SMOOTH PERIODIC GAUGE IN ONE DIMENSION: EIGHT MARGIN NOTES

Conventions for all notes. A one-dimensional crystal has lattice constant a, lattice vectors R (the integer multiples of a) and G = 2π/a. Each cell holds M orthonormal orbitals at positions x_i, and hopping has finite range. The position operator multiplies the orbital at X = R + x_i by X. A Bloch state has amplitude exp(ikX) u_i(k) at X, where the column u(k) is an eigenvector of the M × M matrix H(k). The N lowest eigenvalues of H(k) are the occupied bands. At each real k they are separated from the other eigenvalues, though they may touch one another. P(k) is the orthogonal projector on their N-dimensional space. A prime means d/dk, [A,B] = AB − BA, and ⟨u|v⟩ is antilinear in u.

NOTE 1, beside "P(k) is smooth and periodic"

Problem. Let h_ij(R) be the matrix element of the Hamiltonian between orbital i in cell 0 and orbital j in cell R. Find how P(k+G) is related to P(k), and show that P is analytic in a strip around the real k axis.

Solution. Acting on a Bloch state gives
  H_ij(k) = Σ_R h_ij(R) exp[ik(R + x_j − x_i)].
Since exp(iGR) = 1, raising k by G multiplies this element by exp[iG(x_j − x_i)]. With the diagonal unitary matrix V, V_ii = exp(−iG x_i), this reads
  H(k+G) = V H(k) V†, hence P(k+G) = V P(k) V†.
So "periodic" means periodic up to V. A Bloch state returns to itself under k → k+G when u(k+G) = V u(k), because the factor exp(iGX) is then cancelled.

For analyticity, fix a real k₀ and draw a contour in the complex energy plane around the N occupied eigenvalues of H(k₀), leaving the others outside. Then
  P(k) = (1/2πi) ∮ (z − H(k))⁻¹ dz.
The finite sum H(k) is analytic in k, and for k in a small disc around k₀ no eigenvalue touches the contour, so P is analytic in that disc. Two overlapping discs centred on the real axis share a real segment, on which their formulas agree, so they agree on the whole overlap. Finitely many discs cover 0 ≤ k ≤ G, and the relation with V carries them along the axis. Together they contain a strip |Im k| < η₀ with η₀ > 0.

NOTE 2, beside "transport the frame with [P′, P]"

Problem. Let K = [P′, P], and let T(k) solve T′ = K T with T(0) = 1. Show for real k that T is unitary and carries the occupied space at 0 to the one at k. Show that e_n(k) = T(k) e_n(0), for an orthonormal basis e_n(0) of the occupied space, has no derivative inside the occupied space.

Solution. Differentiating P² = P gives P′ = P′P + PP′. Multiplying by P on both sides gives PP′P = 2PP′P, so PP′P = 0. Therefore
  [K, P] = P′P − 2PP′P + PP′ = P′.
P and P′ are Hermitian, so K† = −K. Then (T†T)′ = T†(K† + K)T = 0, and T is unitary. Next,
  (T†PT)′ = T†(P′ − KP + PK)T = T†(P′ − [K, P])T = 0.
So T†PT keeps its starting value P(0), which means P(k)T(k) = T(k)P(0). The e_n(k) are an orthonormal basis of the occupied space at k.

Using P e_n = e_n,
  e_n′ = K e_n = P′e_n − PP′P e_n = P′e_n, and P e_n′ = PP′P e_n = 0.
The converse will be needed. If a differentiable orthonormal occupied frame has P e_n′ = 0, then differentiating e_n = P e_n gives e_n′ = P′e_n = K e_n, so it is the transported frame.

A linear differential equation whose coefficients are analytic in a strip has a solution analytic in that strip. Hence T and all e_n are analytic for |Im k| < η₀.

NOTE 3, beside "the frame returns up to a unitary Λ"

Problem. Show that there is one unitary N × N matrix Λ, independent of k, with
  e_n(k+G) = Σ_m V e_m(k) Λ_mn.
Express Λ through projectors alone.

Solution. At k = 0 the vectors e_n(G) and the vectors V e_m(0) are two orthonormal bases of the same space, the range of P(G) = V P(0) V†. They are connected by the unitary matrix
  Λ_mn = ⟨V e_m(0)|e_n(G)⟩.
Omitting V here would compare vectors from two spaces that need not coincide.

From Note 1, K(k+G) = V K(k) V†. So e_n(k+G) and Σ_m V e_m(k) Λ_mn both solve y′ = K(k+G) y. They agree at k = 0, hence at every k, with the same Λ.

For the projector form, set k_l = lG/L. To first order in δ, both P(k+δ)e_n(k) and e_n(k+δ) equal e_n + δP′e_n, so they differ by O(δ²). Projectors do not lengthen vectors, so L steps accumulate an error O(1/L), and
  Λ_mn = lim ⟨V e_m(0)|P(k_L) … P(k₂)P(k₁) e_n(0)⟩ as L → ∞.
This is the Wilson loop. A different starting basis replaces Λ by C†ΛC with C unitary, which leaves the eigenvalues unchanged.

NOTE 4, beside "spread each phase linearly in k"

Problem. Let C be unitary with ΛC = C diag(exp(iγ_j)). Show that
  s_j(k) = exp(−iγ_j k/G) Σ_n e_n(k) C_nj
is analytic and obeys s_j(k+G) = V s_j(k). Find i⟨s_i|s_j′⟩.

Solution. Insert Note 3:
  s_j(k+G) = exp(−iγ_j) exp(−iγ_j k/G) Σ_m V e_m(k) (ΛC)_mj.
Here (ΛC)_mj = C_mj exp(iγ_j), and the two phases cancel, leaving V s_j(k). Since C does not depend on k, s_j is analytic in the same strip as e_n. If some γ_j coincide, any orthonormal choice of eigenvectors of Λ serves.

In the derivative, the part containing e_n′ is orthogonal to the occupied space. What remains is −i(γ_j/G)s_j, so
  i⟨s_i|s_j′⟩ = δ_ij γ_j/G for real k.
The phase that the transport collects over a full period has become a constant connection.

NOTE 5, beside "hence exponentially localised, with centre aγ/2π"

Problem. Define, at each site X = R + x_i,
  w_j(X) = (1/G) ∫₀^G exp(ikX) s_j,i(k) dk.
Show that these functions and their lattice translates are orthonormal, decay exponentially, and have centres aγ_j/2π.

Solution. By Note 4 the integrand has period G. Parseval's theorem for the sum over cells gives
  Σ_X w_i(X−R)* w_j(X) = (1/G) ∫₀^G exp(ikR) ⟨s_i|s_j⟩ dk,
which is 1 for i = j and R = 0, and zero otherwise.

For decay, choose 0 < η < η₀. The relation s_j(k+G) = V s_j(k) holds on the real axis and so, by analytic continuation, in the strip. For X > 0 move the path to Im k = η. The two vertical sides cancel by periodicity, and |exp(ikX)| becomes exp(−ηX). For X < 0 move it to Im k = −η. Since s_j is bounded on both paths,
  |w_j(X)| ≤ B exp(−η|X|)
with a constant B that depends on η.

For the centre, write X exp(ikX) = −i d/dk exp(ikX) and integrate by parts. The boundary term vanishes by periodicity, so X w_j(X) is the same integral with s_j replaced by i s_j′. Parseval's theorem then gives
  Σ_X X|w_j(X)|² = (1/G) ∫₀^G i⟨s_j|s_j′⟩ dk = γ_j/G = aγ_j/2π.
Adding 2π to γ_j moves the function by one cell, so the set of centres is defined modulo a. The premises were finite-range hopping, a finite number of orbitals per cell, and occupied bands separated from the rest at each real k.

NOTE 6, beside "the SSH chain has Zak phase 0 or π"

Problem. The model system is an atomic wire on a semiconductor surface, reduced to the Su–Schrieffer–Heeger (SSH) chain: one orbital per atom, spin omitted, the lower half of the states occupied. The short cell has length b, with atom A at −d/2 and atom B at d/2, where 0 < d < b. The hopping elements are −v inside a cell and −w between B and the next A, with v, w > 0 and v ≠ w. Find the transported lower-band state and its phase over one period 2π/b.

Solution. For wave number q, H_AB = −g(q) with
  g(q) = exp(iqd) z(q), z(q) = v + w exp(−iqb).
The energies are ±|g|, and |g| ≥ |v − w| > 0. Write g = |g| exp(iθ) with θ continuous. The lower state is
  u(q) = (exp(iθ/2), exp(−iθ/2))/√2.
Its two components contribute opposite terms to ⟨u|u′⟩, so ⟨u|u′⟩ = 0. By the converse in Note 2 it is already transported.

If v > w, z stays in the right half-plane and its phase returns to its starting value. If w > v, write z = exp(−iqb)[w + v exp(iqb)]. The bracket stays in the right half-plane, and the phase of z falls by 2π. With ν = 0 for v > w and ν = 1 for w > v,
  θ(q + 2π/b) = θ(q) + 2πd/b − 2πν.
The term 2πd/b is the matrix V of the short cell at work. What remains is the factor (−1)^ν on both components. The phase is πν, and the centre is bν/2 modulo b, the midpoint of the stronger bond.

NOTE 7, beside "doubling the cell changes nothing"

Problem. Describe the same chain with a = 2b and G = π/b, so that a cell contains A₁, B₁, A₂, B₂ at −d/2, d/2, b − d/2, b + d/2. Two bands are now occupied. Find the transported frame, Λ, and the centres.

Solution. Wave numbers q = k and q = k + G of the short cell both belong to k. Their states, written as four-component columns, are
  e₁(k) = (u(k), u(k))/√2, e₂(k) = V† e₁(k+G),
with energies −|g(k)| and −|g(k+G)|. On the second pair of atoms V has an extra factor exp(−iGb) = −1. So e₂ has the form (y, −y), while e₁ has the form (u, u). They are orthogonal, and each is orthogonal to the other's derivative. Together with ⟨u|u′⟩ = 0 this gives P e_n′ = 0, so e₁, e₂ is the transported frame.

Now close the loop. By definition e₁(k+G) = V e₂(k). Since 2G = 2π/b, Note 6 gives e₁(k+2G) = (−1)^ν V² e₁(k), and therefore e₂(k+G) = (−1)^ν V e₁(k). In rows,
  Λ = [ 0, (−1)^ν ; 1, 0 ], Λ² = (−1)^ν.
One trip through the smaller zone exchanges the two states, and two trips restore the short-cell phase.

  v > w: eigenvalues 1, −1; γ = 0, π; centres 0, a/2.
  w > v: eigenvalues i, −i; γ = π/2, 3π/2; centres a/4, 3a/4.

In terms of b the centres are 0, b and b/2, 3b/2: one on each stronger bond.

Sorting states by energy would spoil the frame. Since |g(k)|² = v² + w² + 2vw cos(kb), the two energies cross at k = G/2. The lowest state is e₁ before the crossing and e₂ after it, a jump between orthogonal vectors. The transported frame passes through the crossing analytically.

The two curves cross at k = G/2, and at k = G each has reached the other's starting value. They show the energies −|g(k)| of e₁ and −|g(k+G)| of e₂ over two periods G, for assumed hoppings of magnitude 1.0 eV and 0.6 eV, either of which may be v. After the second period each energy is back at its own starting value.

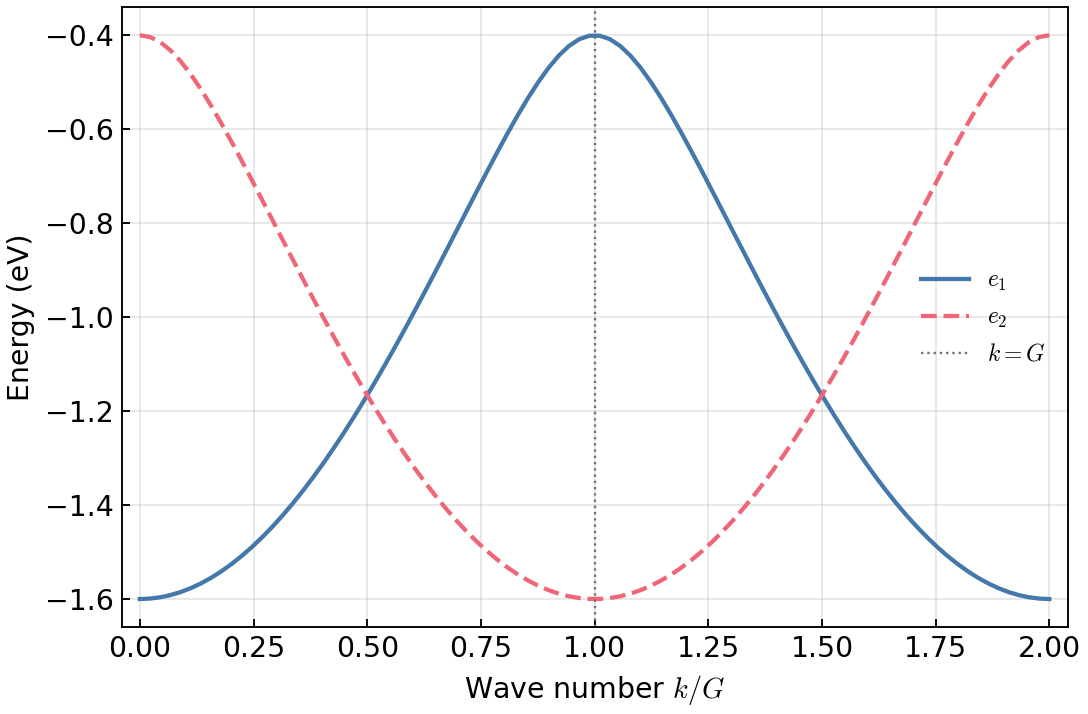

NOTE 8, beside "the Wannier functions follow"

Problem. Show that the doubled cell yields the Wannier functions of the short cell. Evaluate the centres, the decay and the weight on the central bond for assumed bond hoppings of magnitude 1.0 eV (strong) and 0.6 eV (weak), an assumed short cell b = 0.8 nm and an assumed spacing d = 0.3 nm.

Solution. The eigenvector of Λ for exp(iγ_j) is (1, exp(−iγ_j))/√2. Put it into Note 5. The e₂ term at k is the e₁ term at k + G, so the two integrals over 0…G join into one over 0…2G:
  w_j(X) = (1/2G) ∫₀^{2G} exp[iq(X − X_j)] u_σ(q) dq, X_j = γ_j/G,
where σ is A or B according to the atom at X. This is the short-cell function centred at X_j. The two phases differ by π, so the two functions are copies displaced by b.

Centres. The doubled cell has a = 1.60 nm. With the strong bond inside the short cell (v > w), the centres are 0 and 0.800 nm. With the two hoppings interchanged (w > v), they are 0.400 nm and 1.20 nm. The energy gap 2|v − w| is 0.800 eV in both cases.

Decay. Take v > w. For |Im q| < ln(v/w)/b, both z(q) and z̃(q) = v + w exp(iqb) stay in the right half-plane, so
  exp(iθ/2) = exp(iqd/2) (z/z̃)^(1/4)
is analytic there. By Note 5, an exponential bound holds for each decay length greater than b/ln(v/w) = 1.57 nm.

Central weight. Still for v > w, take X_j = 0 and set y = qb, r = w/v. The amplitudes on the atoms at −d/2 and d/2 are both c₀/√2, where
  c₀ = (1/2π) ∫₀^{2π} [(1 + r exp(−iy))/(1 + r exp(iy))]^(1/4) dy.
Expanding both factors in binomial series and keeping the constant term gives
  c₀ = Σ_m binom(1/4, m) binom(−1/4, m) r^(2m), m = 0, 1, 2, …
The weight on the central bond is c₀² = 0.951, a value of this model. The spacing d has dropped out. For w > v, starting the short cell at B interchanges v and w and replaces d by b − d, so the decay length and the central weight are the same.